## Appendix: Response of the optimum XeF₂ exposure to changed conditions

### Question

A small silicon die is etched in a closed chamber by repeated charges of XeF₂. The consumption time constant is $\tau=$ 60 s, and pumping and refilling take $t_d=$ 30 s per cycle. The exposure $t$ is set for the greatest time-averaged etch rate. How do this optimum exposure $t^*$ and the resulting rate $R^*$ respond when one of the following is changed and the exposure is then reoptimised?

1. The pump-and-refill time is doubled.
2. A second, identical die is added.
3. The chamber volume is doubled at the same fill density.
4. The reaction probability is halved.
5. The fill density is doubled.

### Model and optimum

The gas is uniform, with XeF₂ number density $n$ and mean thermal speed $v$. A fraction $s$ of the molecules striking the exposed silicon area $A$ is consumed, and each consumed molecule removes a silicon volume $\omega$. The quantities $s$, $v$, $A$, $\omega$ and the chamber volume $V$ stay constant during an exposure. Every exposure starts at density $n_0$, and no etching occurs during $t_d$.

The impingement rate per area is $nv/4$, so that

$$\frac{dn}{dt}=-\frac{n}{\tau},\qquad \tau=\frac{4V}{svA}.$$

The depth etched in one exposure is therefore

$$h(t)=\frac{\omega s v}{4}\int_0^t n\,dt'=r_0\tau\left(1-e^{-t/\tau}\right),\qquad r_0=\frac{\omega s v n_0}{4},$$

where $r_0$ is the initial etch rate. With $x=t/\tau$ and $a=t_d/\tau$, the average over a cycle and its derivative are

$$R=r_0\frac{1-e^{-x}}{x+a},\qquad \frac{dR}{dx}=r_0e^{-x}\,\frac{1+x+a-e^{x}}{(x+a)^2}.$$

Since $e^x-1-x$ rises steadily from zero without bound, the derivative changes sign once, from positive to negative. The maximum is at

$$e^{t^*/\tau}=1+\frac{t^*+t_d}{\tau}.$$

Inserting this condition into $R$ gives

$$R^*=r_0e^{-x^*},\qquad x^*=t^*/\tau.$$

The chamber should thus be pumped out when the instantaneous etch rate has fallen to the cycle average.

### Prediction by reasoning

Differentiating $a=e^{x^*}-1-x^*$ gives the relative response of the exposure to the pump-and-refill time at fixed $\tau$:

$$E=\frac{\partial\ln t^*}{\partial\ln t_d}=\frac{1}{x^*}-\frac{1}{e^{x^*}-1}
=\frac12+\frac{1}{x^*}-\frac12\coth\frac{x^*}{2}.$$

The first form is positive because $e^{x}-1>x$. The second is below $1/2$ because $\tanh y<y$ for $y>0$. Since $t^*=\tau x^*(t_d/\tau)$, the relative response to $\tau$ at fixed $t_d$ is $1-E$, which lies between $1/2$ and 1. For the rate,

$$\frac{d\ln e^{-x^*}}{d\ln a}=-1+\frac{x^*}{e^{x^*}-1},$$

which lies between $-1$ and 0. These bounds settle the signs and limit the sizes.

1. **Longer pump-and-refill time.** The average falls for every exposure, so the gas must decay further before the instantaneous rate meets it. Doubling $t_d$ lengthens $t^*$ by a factor between 1 and $\sqrt2$ and lowers $R^*$ by less than half.
2. **Second die.** Doubling $A$ halves $\tau$ and leaves $r_0$ unchanged. The exposure shortens to between $1/2$ and $1/\sqrt2$ of its former value. The depth rate falls by less than half, so the total silicon volume removed per time rises.
3. **Larger chamber.** Doubling $V$ doubles $\tau$ at unchanged $r_0$. The exposure lengthens by a factor between $\sqrt2$ and 2, and $R^*$ rises by a factor below 2.
4. **Lower reaction probability.** Halving $s$ also doubles $\tau$, so $t^*$ changes as in case 3. But $r_0$ is halved, which outweighs the gain in $e^{-x^*}$, and $R^*$ falls.
5. **Higher fill density.** Doubling $n_0$ leaves $\tau$ and $t^*$ unchanged and doubles $R^*$.

### Prediction by calculation

The starting point is $x^*=$ 0.858, hence $t^*=$ 51.5 s and $R^*/r_0=$ 0.424. Here $E=$ 0.429, and to first order each second added to $t_d$ adds 0.737 s to $t^*$. For the finite changes the optimum condition is solved anew. The last column gives $R^*$ relative to its starting value.

| Change | $\tau$ (s) | $t_d$ (s) | $t^*$ (s) | Relative $R^*$ |
|---|---:|---:|---:|---:|
| None | 60 | 30 | 51.5 | 1 |
| $t_d$ doubled | 60 | 60 | 68.8 | 0.749 |
| $A$ doubled | 30 | 30 | 34.4 | 0.749 |
| $V$ doubled | 120 | 30 | 75.9 | 1.25 |
| $s$ halved | 120 | 30 | 75.9 | 0.626 |
| $n_0$ doubled | 60 | 30 | 51.5 | 2 |

Cases 1 and 2 have the same ratio $t_d/\tau$, hence the same $x^*$ and the same relative loss of depth rate, although their exposures move in opposite directions. With two dies the total removal rate is 1.50 times that of one. Cases 3 and 4 share one exposure, but their rates move in opposite directions because $V$ leaves $r_0$ unchanged and $s$ does not.

The average depth rate $R$, divided by the starting value of $r_0$, is plotted against the exposure $t$ at fixed fill density, with $\tau=$ 60 s and $t_d=$ 30 s before each change. The marked maxima for doubled $t_d$ and doubled $A$ are equally high but lie on opposite sides of the starting optimum. Those for doubled $V$ and halved $s$ lie at the same exposure, one above and one below the starting maximum.

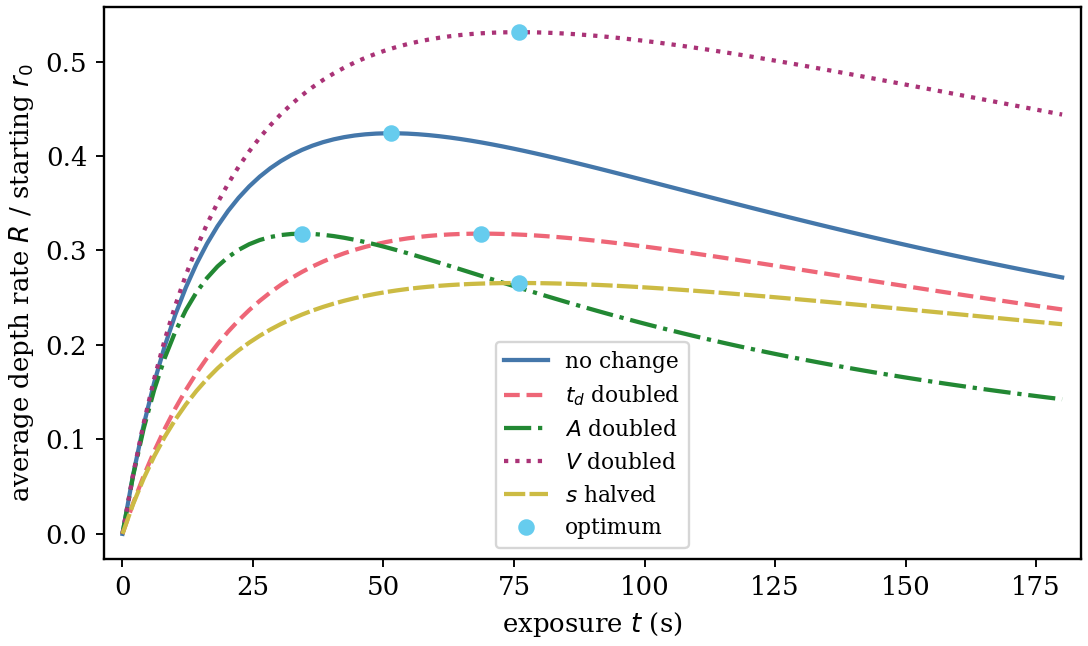

